\paragraph{The statement.} A model point defect in a gate oxide has a ground state 0 and excited states 1 and 2. All three share the vibrational quanta $w_j$ (energies). With dimensionless coordinates, $[Q_j,P_j]=i$ and $H_0=\sum_j \frac{w_j}{2}(P_j^2+Q_j^2-1)$, the excited states obey
\begin{equation}
H=H_0\mathbf 1+\begin{pmatrix}E_1+\sum_i\kappa_{1i}Q_i & \lambda Q_u\\ \lambda Q_u & E_2+\sum_i\kappa_{2i}Q_i\end{pmatrix},
\end{equation}
where the coupling mode $u$ is not among the tuning modes $i$. Light reaches state 1 alone, with a constant dipole. The band is the distribution of $E_f-\varepsilon_v$ with weights $p_v|\langle f|1,v\rangle|^2$, where $p_v$ is the thermal population of ground level $v$. Its centroid is $E_1$. With $\Delta=E_2-E_1$ and $c_j=\coth(w_j/2k_BT)$, its central moments are
\begin{equation}
\mu_2=\tfrac12\sum_i\kappa_{1i}^2c_i+\tfrac12\lambda^2c_u,
\end{equation}
\begin{equation}
\mu_3=\tfrac12\sum_i\kappa_{1i}^2w_i+\tfrac12\lambda^2(w_u+\Delta c_u).
\end{equation}

\paragraph{Comment: no eigenstates needed.} Completeness turns the sum over $f$ into $\langle 1,v|A^n|1,v\rangle$, with $A=H-\varepsilon_v-E_1$ and
\begin{equation}
A|1,v\rangle=\sum_i\kappa_{1i}Q_i|1,v\rangle+\lambda Q_u|2,v\rangle .
\end{equation}
Since $\langle v|Q_j|v\rangle=0$, the centroid is $E_1$ for every $v$, so central moments may be averaged over $v$. The squared norm gives $\mu_2$, because $\langle Q_j^2\rangle=v_j+\frac12$ averages to $c_j/2$.

\paragraph{Comment: where $c_j$ drops out.} For $\mu_3$, place $A$ between two copies of this vector. The vibrational part is
\begin{equation}
\langle v|Q_j(H_0-\varepsilon_v)Q_j|v\rangle=\tfrac12\langle v|[Q_j,[H_0,Q_j]]|v\rangle=\tfrac12 w_j,
\end{equation}
whatever $v$ is. The gap $\Delta$ multiplies $\langle Q_u^2\rangle$ and keeps $c_u$. The other terms are of odd degree in the tuning coordinates and vanish, $\kappa_{2i}$ with them.

\paragraph{Question.} Take one tuning mode $g$ and the assumed values $w_g=50$, $w_u=40$, $\kappa_1=100$, $\kappa_2=50$, $\lambda=60$ and $\Delta=300$, all in meV. Starting each time from $T\to0$, how do $\mu_2$ and $\mu_3$ respond if (a) $T$ rises to 300 K, (b) $\lambda$ rises to 90 meV, (c) $\Delta$ changes sign, (d) $\kappa_2$ doubles?

\paragraph{By reasoning.} The centroid stays at $E_1$ throughout.

(a) Each $c_j$ grows from 1, so both moments rise; in $\mu_3$ the gap term alone responds.

(b) Both rise, since $w_u+\Delta>0$.

(c) $\mu_2$ stays and $\mu_3$ falls by $\lambda^2\Delta$. It turns negative if $\lambda^2(\Delta-w_u)>\kappa_1^2w_g$, which holds here.

(d) Neither moves.

\paragraph{By calculation.} Initially $\sqrt{\mu_2}=82.5$ meV and $\sqrt[3]{\mu_3}=95.2$ meV. Relative to these initial moments, the new ones are:

\begin{center}
\begin{tabular}{lcc}
Change & $\mu_2/\mu_2^{(0)}$ & $\mu_3/\mu_3^{(0)}$\\ \hline
(a) warming & 1.39 & 1.34\\
(b) larger $\lambda$ & 1.33 & 1.89\\
(c) reversed gap & 1 & −0.253\\
(d) doubled $\kappa_2$ & 1 & 1
\end{tabular}
\end{center}

\paragraph{Comment: moment versus skewness.} In (a) $\mu_3$ rises, yet the skewness $\mu_3/\mu_2^{3/2}$ falls from 1.54 to 1.25, because $\mu_2^{3/2}$ grows by the larger factor.

The plot below shows both moments and the skewness against temperature, each divided by its value at $T\to0$, with $w_g=50$, $w_u=40$, $\kappa_1=100$, $\lambda=60$ and $\Delta=300$ meV held fixed. All three stay near 1 in the cold; on further warming both moments rise while the skewness falls. Toward the hot end $\mu_2$ pulls ahead of $\mu_3$, part of which does not depend on temperature.

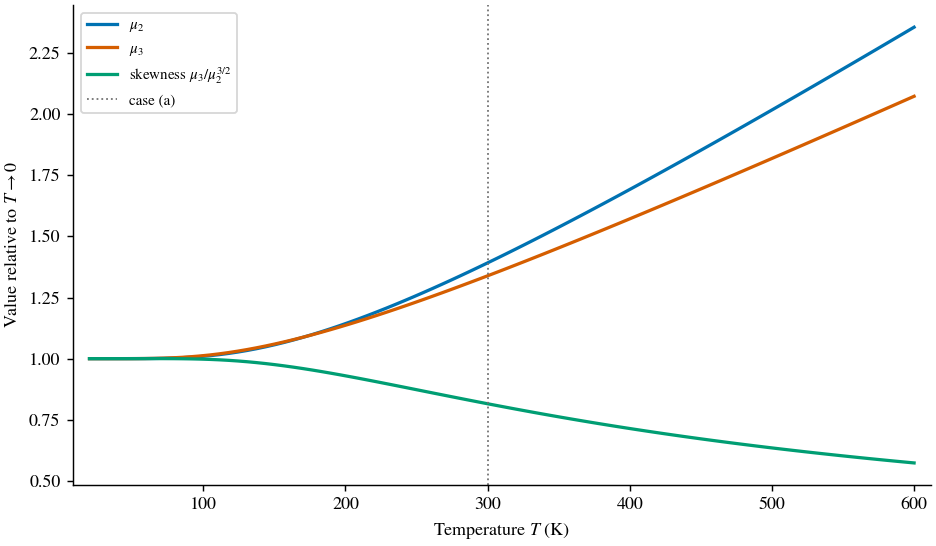

